# Charge transfer between O₂ and a metal: a model that can be solved twice

**Student:** The charge-transfer formulas assume that energy is a parabola in the electron number. Is there a model in which that follows from something?

**Lecturer:** One shell and one band suffice. Let molecule A be a model of O₂ in a process gas, and let B be a model metal line. The nuclei are clamped, so the external potentials are fixed. Electrons may cross, but I count no hybridisation energy and, for now, no attraction between the charges left on A and B.

The molecule has two degenerate orbitals, hence four spin orbitals, of energy $\varepsilon$. Each pair of spin orbitals repels with energy $U$. I impose equal occupations $N/4$, where $N$ varies continuously from 0 to 4, and use the mean-field energy. There are six pairs, so

$$E_A(N)=\varepsilon N+6U\left(\frac N4\right)^2=\varepsilon N+\frac{3U}{8}N^2 .$$

The neutral model molecule has $N=2$.

**Student:** And the metal?

**Lecturer:** Independent electrons at zero temperature, with a constant density of states $g$ that counts both spins. Its Fermi energy is $E_F$ before contact. Remove $x$ electrons from the top. They come from a strip of width $x/g$, assumed to lie inside the flat band, and the metal's energy changes by

$$\Delta E_B=-\int_{E_F-x/g}^{E_F} g\,w\,dw=-E_Fx+\frac{x^2}{2g}.$$

Both parabolas now follow from the model.

## Solving the model directly

**Student:** Then solve it without quoting the formulas I'm doubting.

**Lecturer:** Put $N=2+x$, so that $x$ counts electrons moved from B to A. The cost of the next electron on the molecule is $dE_A/dN=\varepsilon+\tfrac34U(2+x)$. The highest filled level of the metal is $E_F-x/g$. Transfer stops when they agree:

$$\varepsilon+\frac{3U}{2}+\frac{3U}{4}x=E_F-\frac xg
\quad\Longrightarrow\quad
x=\frac{E_F-\varepsilon-\frac32U}{\frac34U+\frac1g}.$$

The total energy has second derivative $\tfrac34U+1/g>0$, so this is a minimum. Insert $x$ into the sum of the two energy changes:

$$\Delta E=-\frac{\left(E_F-\varepsilon-\frac32U\right)^2}{2\left(\frac34U+\frac1g\right)}.$$

**Student:** Now the general statement, with its conventions.

**Lecturer:** For each partner, expand about its state before contact:

$$E=E_0+\mu\,\Delta N+\tfrac12\eta\,(\Delta N)^2,\qquad
\mu=\frac{\partial E}{\partial N},\qquad \eta=\frac{\partial^2E}{\partial N^2}.$$

Here $\mu$ is the chemical potential, $-\mu$ is the electronegativity, and $\eta$ is the hardness without a factor one half. Electron number is conserved: $\Delta N_A=x$ and $\Delta N_B=-x$. Hence

$$\Delta E(x)=-(\mu_B-\mu_A)x+\tfrac12(\eta_A+\eta_B)x^2 .$$

For $\eta_A+\eta_B>0$ the minimum lies at

$$x=\frac{\mu_B-\mu_A}{\eta_A+\eta_B},\qquad
\Delta E=-\frac{(\mu_B-\mu_A)^2}{2(\eta_A+\eta_B)} .$$

For the model, differentiation gives

$$\mu_A=\varepsilon+\tfrac32U,\quad \eta_A=\tfrac34U,\quad \mu_B=E_F,\quad \eta_B=\frac1g .$$

Substitute these four values and you recover the direct solution term by term. No remainder appears, because the third derivative of each energy is zero.

**Student:** Some books carry an extra factor of two.

**Lecturer:** That comes from defining hardness as $\eta'=\tfrac12\,\partial^2E/\partial N^2$. Put $\eta=2\eta'$ into the results: the denominators become $2(\eta'_A+\eta'_B)$ for $x$ and $4(\eta'_A+\eta'_B)$ for $\Delta E$. The transferred charge and the energy are unchanged.

## Hardness zero

**Student:** You promised a metal. A reservoir has $\eta_B=0$. Doesn't that put a zero in a denominator?

**Lecturer:** The denominator is the sum, and $\eta_A$ remains. Build the metal from $n$ atoms, each contributing a density of states $g_0$. Then $g=ng_0$ and $\eta_B=1/(ng_0)$, which tends to zero as $n$ grows. In that limit

$$x=\frac{4(E_F-\varepsilon)}{3U}-2,\qquad
\Delta E=-\frac{2}{3U}\left(E_F-\varepsilon-\tfrac32U\right)^2 .$$

**Student:** But the final chemical potential is a softness-weighted mean, and the softness $1/\eta_B$ diverges.

**Lecturer:** Take the mean first and the limit afterwards. With $S=1/\eta$,

$$\mu_f=\mu_A+\eta_Ax=\frac{\eta_B\mu_A+\eta_A\mu_B}{\eta_A+\eta_B}
=\frac{S_A\mu_A+S_B\mu_B}{S_A+S_B}.$$

The middle form tends to $\mu_B$ as $\eta_B\to0$. The reservoir therefore fixes the final chemical potential, and the molecule's level moves to meet it.

**Student:** Numbers, please.

**Lecturer:** All are assumed parameters of the model, with $\varepsilon$ and $E_F$ measured from one common zero. Take $\varepsilon=$ −18 eV, $U=$ 8 eV, $E_F=$ −4.5 eV and $g_0=$ 0.5 per eV and atom. They give $\mu_A=$ −6 eV, $\eta_A=$ 6 eV and $\mu_B-\mu_A=$ 1.50 eV.

| Metal atoms $n$ | $\eta_B$ / eV | $x$ | $\Delta E$ / eV | $\mu_f$ / eV |
|---|---|---|---|---|
| 1 | 2 | 0.1875 | −0.1406 | −4.875 |
| 10 | 0.200 | 0.2419 | −0.1815 | −4.548 |
| 100 | 0.0200 | 0.2492 | −0.1869 | −4.505 |
| reservoir | 0 | 0.2500 | −0.1875 | −4.500 |

A larger metal has a smaller $\eta_B$, so more charge moves and the stabilisation is greater. The Fermi level also drops less, since its shift is

$$-\eta_Bx=-\frac{\eta_B(\mu_B-\mu_A)}{\eta_A+\eta_B}.$$

## Three objections

**Student:** In the reservoir row, each electron falls through $\mu_B-\mu_A$. Why isn't the energy gain simply that difference times $x$?

**Lecturer:** The full difference applies to the first increment of charge. After an amount $y$ has crossed, the remaining difference is $\mu_B-\mu_A-\eta_Ay$, and it reaches zero at $y=x$. Integrating this straight line gives a triangle, hence the factor one half. In numbers, the linear term contributes −0.3750 eV, and the molecule's hardness returns 0.1875 eV.

**Student:** Suppose the metal's Fermi level lies below $\mu_A$. Does the squared difference hide a mistake in direction?

**Lecturer:** The direction is in the sign of $x$. With another assumed Fermi energy, −6.6 eV, the reservoir formula gives $x=$ −0.100 and $\Delta E=$ −0.0300 eV. Electrons now move from molecule to metal, and the energy still falls. Either direction follows from the same minimum.

**Student:** My main objection is to the equal occupations. Would the molecule lower its energy by abandoning them?

**Lecturer:** In this mean-field energy, yes. For occupations $n_i$ with sum $N$,

$$\sum_{i<j}n_in_j=\frac12\left(N^2-\sum_i n_i^2\right).$$

Equal occupations make $\sum_i n_i^2$ smallest, so they make the repulsion largest. Without the constraint, the minimum fills one spin orbital after another, because the convex function $\sum_i n_i^2$ is maximal at the corners of the allowed region. Between $N=2$ and $N=3$ the occupations are $1,1,N-2,0$, and

$$E_A=\varepsilon N+U\,[1+2(N-2)] .$$

This is a straight line of slope $\varepsilon+2U$. Between $N=1$ and $N=2$ the slope is $\varepsilon+U$.

**Student:** So at $N=2$ there is a corner, and no second derivative.

**Lecturer:** Right, and the consequence can be computed. The two slopes are −10 eV and −2 eV. The original $E_F$ lies between them, so the reservoir neither adds nor removes charge: $x=0$. The charge-transfer formulas require the smooth parabola, which here comes from the imposed equal occupations. Lifting that constraint changes the energy function and with it the answer.

The smooth curve for equal occupations has its minimum at $N=$ 2.25, while the unconstrained energy lies lower throughout and has its minimum at the corner, $N=2$. Plotted against $N$ is $E_A(N)-E_F(N-2)$, the energy of molecule and reservoir together up to a constant, with $\varepsilon=$ −18 eV, $U=$ 8 eV and $E_F=$ −4.5 eV held fixed.

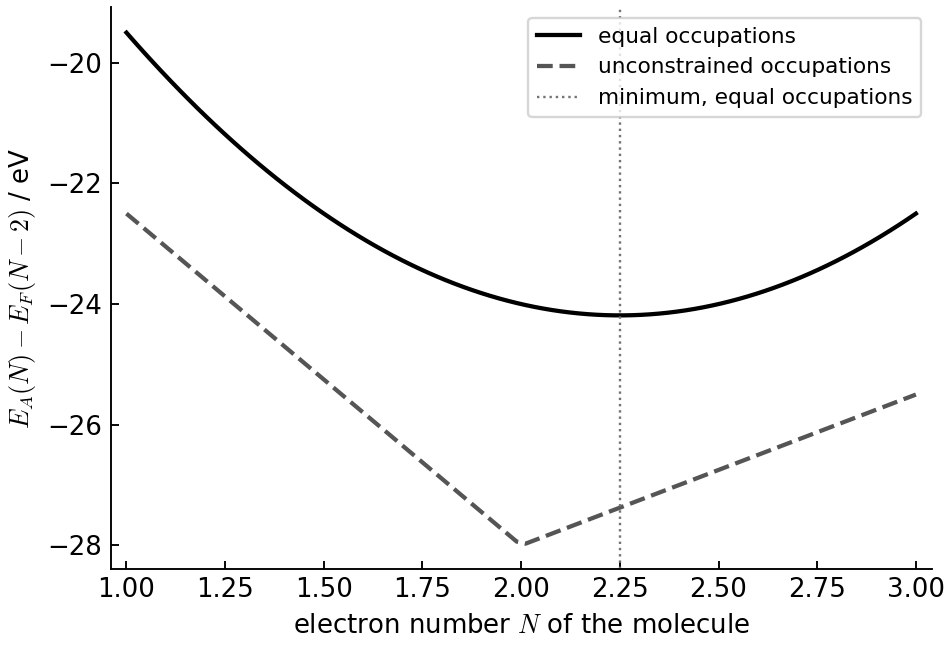

## What the missing attraction would do

**Student:** You also left out the attraction between the charged molecule and the metal. Can I put it back?

**Lecturer:** Yes, with one more term. Treat the transferred charge $-xe$ as a point at height $d$ above an ideal conducting plane, and keep $\eta_B=0$. At height $z$ the image charge is a distance $2z$ away. The work needed to pull the charge from $d$ to infinity is

$$\int_d^\infty\frac{x^2e^2}{4\pi\varepsilon_0(2z)^2}\,dz=Jx^2,\qquad
J=\frac{e^2}{16\pi\varepsilon_0d}.$$

The interaction energy is thus $-Jx^2$. It is quadratic in $x$, so it replaces $\eta_A$ by $\eta_A-2J$:

$$x=\frac{\mu_B-\mu_A}{\eta_A-2J},\qquad
\Delta E=-\frac{(\mu_B-\mu_A)^2}{2(\eta_A-2J)},\qquad 2J<\eta_A .$$

For an assumed height of 0.25 nm, $J=$ 1.44 eV. With the original $E_F$ this gives $x=$ 0.481 and $\Delta E=$ −0.361 eV, against 0.250 and −0.188 eV without the image term.

**Student:** Then the final level of the isolated shell no longer equals $E_F$?

**Lecturer:** Correct. Setting the derivative of the total energy to zero gives $\mu_A+\eta_Ax-2Jx=E_F$. What equals the Fermi energy is the shell's level including its electrostatic shift $-2Jx$. With $J=0$ you return to $\mu_A+\eta_Ax=E_F$, the zero-hardness limit of the softness-weighted mean.